# Direct dissociative recombination: what is lost by keeping just the ion–dissociative elements of the K matrix?

## Question

I am working with the cross section for direct dissociative recombination of a diatomic ion in vibrational level $v$,

$$\sigma_v=\frac{\pi}{k^2}\,\rho\,\frac{4\xi_v}{\left(1+\sum_{v'}\xi_{v'}\right)^2},\qquad \xi_v=\pi^2|V_v(E)|^2,\qquad V_v(E)=\langle v|V(R)|\chi_E\rangle . \tag{1}$$

Here $k$ is the wave number of the electron, $V(R)$ is the electronic coupling at bond length $R$, and $\chi_E$ is the nuclear function on the dissociative curve at total energy $E$. Both continua are energy normalised, and the sum runs over the open ion levels. The factor $\rho=g_d/(2g_{\rm ion})$ is the multiplicity of the neutral state divided by twice that of the ion.

For weak coupling, (1) becomes $4\pi^3\rho|V_v|^2/k^2$. If $V_v$ does not vary with energy, the cross section then goes as the inverse of the electron energy and the rate coefficient as $T^{-1/2}$.

The derivation sets every element of the K matrix to zero except those that join an ion channel to the dissociative channel. Yet a captured electron can be emitted again, which joins ion channels to each other. Where is that dropped, and what is the first correction? How large is it for NO⁺ recombining through $B'\,{}^2\Delta$, $B\,{}^2\Pi$ and $A'\,{}^2\Sigma^+$?

## Answer

The assumption is that K is taken to first order in $V$. At second order an ion–ion element appears. With one open ion level it changes the denominator of (1) from $(1+\xi)^2$ to $(1+\xi)^2+\eta^2$, where $\eta$ is a principal-value integral over the dissociative continuum. Below I derive this, bound it, and evaluate it for a model of the three states.

### Premises that stay in place

1. Each molecular symmetry has one diabatic dissociative state and one electron partial wave. Rotation is left out, and multiplicities count both spin and orbital degeneracy.
2. The sole interaction is $V(R)$, which joins ion-plus-electron states to dissociative states. Nuclear-derivative couplings and any dependence of the electron's phase shift on $R$ are left out. Wave functions and matrix elements are real.
3. Closed ion channels are dropped. This is what "direct" means here.
4. Each electron continuum is flat. The coupling does not depend on the electron energy $\varepsilon=\hbar^2k^2/2m_e$, and integrals over that energy extend symmetrically and without limit about the on-shell value. Hence $\mathrm{PV}\!\int d\varepsilon'/(\varepsilon-\varepsilon')=0$, where PV denotes the principal value.

With energy normalisation, $V(R)^2$ has the dimension of energy and $V_v(E)$ is dimensionless. My conventions are

$$S=(1+iK)(1-iK)^{-1},\qquad \sigma_v=\frac{\pi}{k^2}\,\rho\,P_v,\qquad P_v=|S_{vd}|^2 ,$$

with $d$ labelling the dissociative channel. Background phase shifts multiply $S_{vd}$ by a phase factor and drop out of $P_v$.

### Where the assumption enters

The K matrix is $-\pi$ times the on-shell matrix of the operator $M$ that solves the Lippmann–Schwinger equation with the principal-value Green function $G$ of the uncoupled channels:

$$M=V+VGM=V+VGV+VGVGV+\dots$$

By premise 2, the first term has no elements other than

$$K_{vd}=b_v=-\pi V_v(E),\qquad b_v^2=\xi_v .$$

Stopping here is the assumption behind (1).

To go further, note that each factor $V$ switches between the ion states and the dissociative states. Any term with an intermediate ion state contains the integral in premise 4 and vanishes. This removes the second-order contribution to $K_{dd}$. It also removes all terms of third and higher order, because one of any two successive intermediate states is an ion state.

One term survives, the second-order passage from ion to dissociative state and back:

$$K_{vv'}=A_{vv'}=-\pi\,\mathrm{PV}\!\int\frac{V_v(E')\,V_{v'}(E')}{E-E'}\,dE' . \tag{2}$$

Under premises 1–4 the series therefore ends at second order, and restoring $A$ removes the assumption completely.

### The corrected cross section

Write $S=2(1-iK)^{-1}-1$, and let $w$ be the $d$ column of $(1-iK)^{-1}$. Its ion components $w_{\rm ion}$ and its dissociative component $w_d$ obey

$$(1-iA)\,w_{\rm ion}=i\,b\,w_d,\qquad w_d-i\,b^{\mathsf T}w_{\rm ion}=1 .$$

Eliminating $w_{\rm ion}$ from the second equation gives

$$S_{vd}=\frac{2i\,\left[(1-iA)^{-1}b\right]_v}{1+b^{\mathsf T}(1-iA)^{-1}b}. \tag{3}$$

Setting $A=0$ leaves $S_{vd}=2ib_v/(1+\sum_{v'}\xi_{v'})$, which is (1). That denominator comes from repeated on-shell passages between the ion and dissociative channels, so (1) already contains re-emission of the electron. What it lacks is the passage through dissociative states with $E'\ne E$.

Since $A$ and $b$ are real, reversing the sign of $A$ turns $S_{vd}$ into $-S_{vd}^*$. The probability $P_v$ is thus even in $A$ and has no correction linear in it.

Now take the ion in $v=0$, with $\varepsilon$ below the first vibrational excitation energy, so that one ion channel is open. With $\xi=\xi_0$ and $\eta=A_{00}$, equation (3) gives

$$\boxed{\;\sigma=\frac{\pi}{k^2}\,\rho\,\frac{4\xi}{(1+\xi)^2+\eta^2}\;} \tag{4}$$

The fraction by which (4) falls below (1) is

$$\delta=\frac{\eta^2}{(1+\xi)^2+\eta^2}. \tag{5}$$

With one open ion channel, the correction cannot raise the cross section. Both $\xi$ and $\eta$ are of order $V^2$, so the expansion of the probability is

$$P=4\xi\left[1-2\xi+3\xi^2-\eta^2+O(V^6)\right].$$

The first correction to (1) is the relative term $-\eta^2$, of order $V^4$. For comparison, (1) itself lies below the weak-coupling formula by the saturation loss

$$s=1-\frac{1}{(1+\xi)^2},$$

which begins at order $V^2$.

### Both quantities from one integral

Take $V$ independent of $R$ and define the width $\Gamma=2\pi V^2$. Let $H_d$ be the nuclear Hamiltonian on the dissociative curve, and let $C(t)=\langle0|e^{-iH_dt/\hbar}|0\rangle$ be the autocorrelation of the ion's vibrational ground state placed on that curve. Expand $|0\rangle$ in the states $\chi_{E'}$ and use

$$\frac1\hbar\int_0^\infty e^{i(E-E')t/\hbar}\,dt=\pi\delta(E-E')+i\,\mathrm{PV}\frac{1}{E-E'},$$

in which $\delta(E-E')$ is the Dirac function. The real part reproduces $\xi$ and the imaginary part reproduces (2):

$$\xi-i\eta=\frac{\Gamma}{2\hbar}\int_0^\infty e^{iEt/\hbar}\,C(t)\,dt . \tag{6}$$

Let the ion be a harmonic oscillator with reduced mass $\mu$, frequency $\omega$ and length $\ell=\sqrt{\hbar/\mu\omega}$. Measure energies from the bottom of its well, so that $E=\hbar\omega/2+\varepsilon$. Let the dissociative curve be the straight line $U_c-Fx$, where $x$ is the displacement from the ion's equilibrium bond length and $F>0$.

In a time $t$ the constant force takes a momentum $p-Ft/2$ to $p+Ft/2$. Integrating the kinetic energy along the way gives the phase factor

$$\exp\left[-\frac i\hbar\left(U_ct+\frac{p^2t}{2\mu}+\frac{F^2t^3}{24\mu}\right)\right].$$

The ground-state momentum amplitude is proportional to $\exp(-p^2\ell^2/2\hbar^2)$. Multiply its values at the initial and final momenta by the phase factor and integrate over $p$:

$$C(t)=\frac{1}{\sqrt{1+i\omega t/2}}\exp\left[-\frac{iU_ct}{\hbar}-\frac{F^2\ell^2t^2}{4\hbar^2}-\frac{iF^2t^3}{24\mu\hbar}\right].$$

The energy $W=F\ell$ is the drop of the dissociative curve across one oscillator length. With $\tau=Wt/\hbar$, $y=(E-U_c)/W$ and $\beta=\hbar\omega/W$, equation (6) becomes

$$\xi-i\eta=\frac{\Gamma}{2W}\,J,\qquad J=\int_0^\infty\frac{\exp\left(iy\tau-\tau^2/4-i\beta\tau^3/24\right)}{\sqrt{1+i\beta\tau/2}}\,d\tau . \tag{7}$$

The real part also follows from the stationary states. These are $\chi_E=\mathrm{Ai}[(x_E-x)/a]/(a\sqrt F)$, with $a=(\hbar^2/2\mu F)^{1/3}$ and turning point $x_E=(U_c-E)/F$. Their overlap with the Gaussian ground state gives

$$\mathrm{Re}\,J=2\pi^{3/2}q^2\,e^{\,q^6/6-q^3y}\,\mathrm{Ai}^2\!\left(\frac{q^4}{4}-qy\right),\qquad q=\left(\frac2\beta\right)^{1/3}. \tag{8}$$

### A bound that does not need the crossing point

The modulus of the integrand in (7) is at most $e^{-\tau^2/4}$, whose integral is $\sqrt\pi$. Therefore $|\eta|\le z$ with $z=\sqrt\pi\,\Gamma/2W$. Since $\xi\ge0$, equation (5) gives

$$\delta\le\delta_{\max}=\frac{z^2}{1+z^2}. \tag{9}$$

This holds for any $U_c$ and throughout $0<\varepsilon<\hbar\omega$. The controlling parameter $\Gamma/W$ is the ratio of $\hbar/W$, the time scale on which $C(t)$ decays, to the autoionisation lifetime $\hbar/\Gamma$.

### Size in a model of NO⁺

Take the ion as a ${}^1\Sigma^+$ state, so that $g_{\rm ion}=1$. The ${}^2\Delta$ and ${}^2\Pi$ states have $g_d=4$ and $\rho=2$, while the ${}^2\Sigma^+$ state has $g_d=2$ and $\rho=1$. The three symmetries differ, so under premises 1 and 2 they do not mix and their cross sections add.

With atomic masses of 14 and 16 amu and an assumed vibrational quantum $\hbar\omega$ of 0.3 eV, the oscillator length is 0.0432 Å. The widths, slopes and heights in the next table are assumed round values. Every result that follows belongs to this model, whose curves carry the labels of the three states, and is not a property of the real molecule.

| Curve | Assumed $\Gamma$ (eV) | Assumed $F$ (eV/Å) | Assumed $U_c$ (eV) | $W$ (eV) | $y$ at threshold |
|---|---|---|---|---|---|
| $B'\,{}^2\Delta$ | 0.03 | 10 | 0.6 | 0.432 | −1.04 |
| $B\,{}^2\Pi$ | 0.1 | 10 | −0.2 | 0.432 | 0.810 |
| $A'\,{}^2\Sigma^+$ | 0.06 | 15 | 1.0 | 0.648 | −1.31 |

Evaluating (7) at threshold, $\varepsilon\to0$, gives:

| Curve | $\xi$ | $\eta$ | Saturation loss $s$ (%) | Correction $\delta$ (%) | Bound $\delta_{\max}$ (%) |
|---|---|---|---|---|---|
| $B'\,{}^2\Delta$ | 0.0152 | 0.0316 | 2.96 | 0.097 | 0.38 |
| $B\,{}^2\Pi$ | 0.152 | −0.102 | 24.6 | 0.78 | 4.0 |
| $A'\,{}^2\Sigma^+$ | 0.0123 | 0.0395 | 2.42 | 0.15 | 0.67 |

On the $\Delta$ and $\Sigma^+$ curves, $|\eta|$ is larger than $\xi$. Even so, $\delta$ is less than a tenth of $s$ on all three curves, because $\eta$ enters (4) squared while $\xi$ enters linearly.

Both $\xi$ and $\eta$ are proportional to $\Gamma$. Raising the width of the $\Pi$ curve to an assumed 0.5 eV therefore increases its correction, to 7.7 %.

The order of the two effects reverses when the dissociative curve passes far from the ion's ground state. In the denominator of (4), the new term exceeds the saturation terms when $\eta^2>2\xi+\xi^2$. One integration by parts in (7) gives $J\to i/y$ for large $|y|$, so

$$\eta\to-\frac{\Gamma}{2(E-U_c)},$$

whereas $\xi$ falls at least exponentially in $|y|$ by (8). For example, lift the $\Sigma^+$ curve to an assumed $U_c$ of 2.5 eV. At threshold $\eta^2$ is then 1.7 × 10⁻⁴, against 5.7 × 10⁻⁶ for $2\xi+\xi^2$. The ion–ion element has become the larger of the two corrections to the weak-coupling formula, while still obeying (9).

How high must the dissociative curve lie before the ion–ion correction overtakes saturation? The figure shows $s$, $\delta$ and $\delta_{\max}$ at threshold against the height $U_c$ of the $\Sigma^+$ curve, with $\Gamma$ held at 0.06 eV and $F$ at 15 eV/Å. As the curve is lifted, $s$ falls steeply and drops below $\delta$ between the model's $U_c$ of 1.0 eV and the lifted value of 2.5 eV, while $\delta$ stays under its bound throughout and has a narrow dip where $\eta$ changes sign.

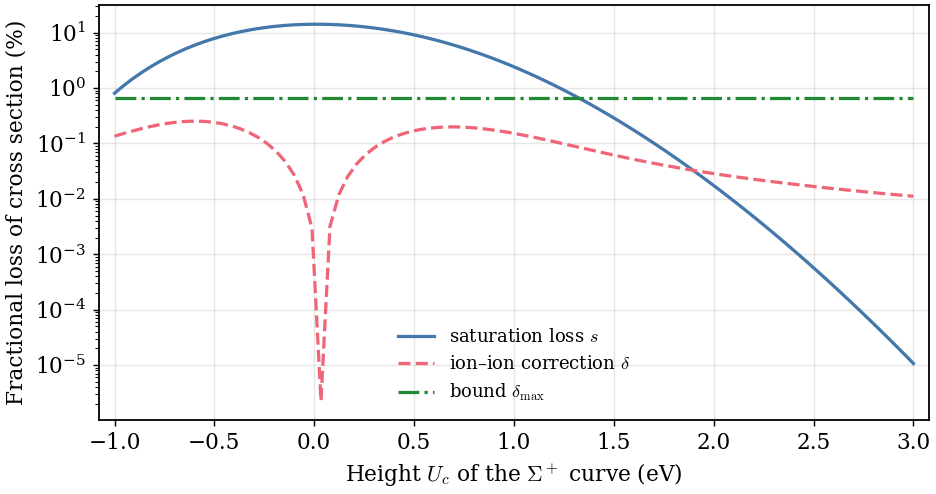

### What happens to the energy and temperature laws

Averaging $\sigma$ times the electron speed over a Maxwell distribution at electron temperature $T$ gives, for ions in $v=0$,

$$\alpha(T)=\frac{\sqrt{2\pi}\,\hbar^2}{m_e^{3/2}\,(k_BT)^{1/2}}\sum_{\rm curves}\rho\int_0^\infty P(\varepsilon=uk_BT)\,e^{-u}\,du . \tag{10}$$

The laws $\sigma\propto1/\varepsilon$ and $\alpha\propto T^{-1/2}$ thus follow from a constant $P$, whether or not the coupling is weak. The ion–ion element changes their form through the energy dependence of $\delta$. At an electron energy of 0.1 eV, $\delta$ is 0.11 %, 1.2 % and 0.17 % for the $\Delta$, $\Pi$ and $\Sigma^+$ curves. Each differs from its threshold value by less than one percentage point.

Holding each $P$ at its threshold value, as the $T^{-1/2}$ law presupposes, the model gives these summed rate coefficients at 300 K:

| Treatment | $P$ | $\alpha$ (cm³/s) |
|---|---|---|
| Weak coupling | $4\xi$ | 6.902 × 10⁻⁷ |
| First-order K, equation (1) | $4\xi/(1+\xi)^2$ | 5.388 × 10⁻⁷ |
| Ion–ion element restored, equation (4) | $4\xi/[(1+\xi)^2+\eta^2]$ | 5.351 × 10⁻⁷ |

The bound (9) carries over to the rate without holding $P$ constant. It applies at each energy below $\hbar\omega$, so it also limits the fractional change of that part of each integral in (10). Unitarity gives $P\le1$, so the remaining part is at most $e^{-\hbar\omega/k_BT}$, which is 9.1 × 10⁻⁶ at this temperature.

Under premises 1–4, with a harmonic ion, straight dissociative curves, constant widths and threshold probabilities, saturation lowers the model's weak-coupling rate by 21.9 %. Restoring the ion–ion element lowers the result by a further 0.67 %.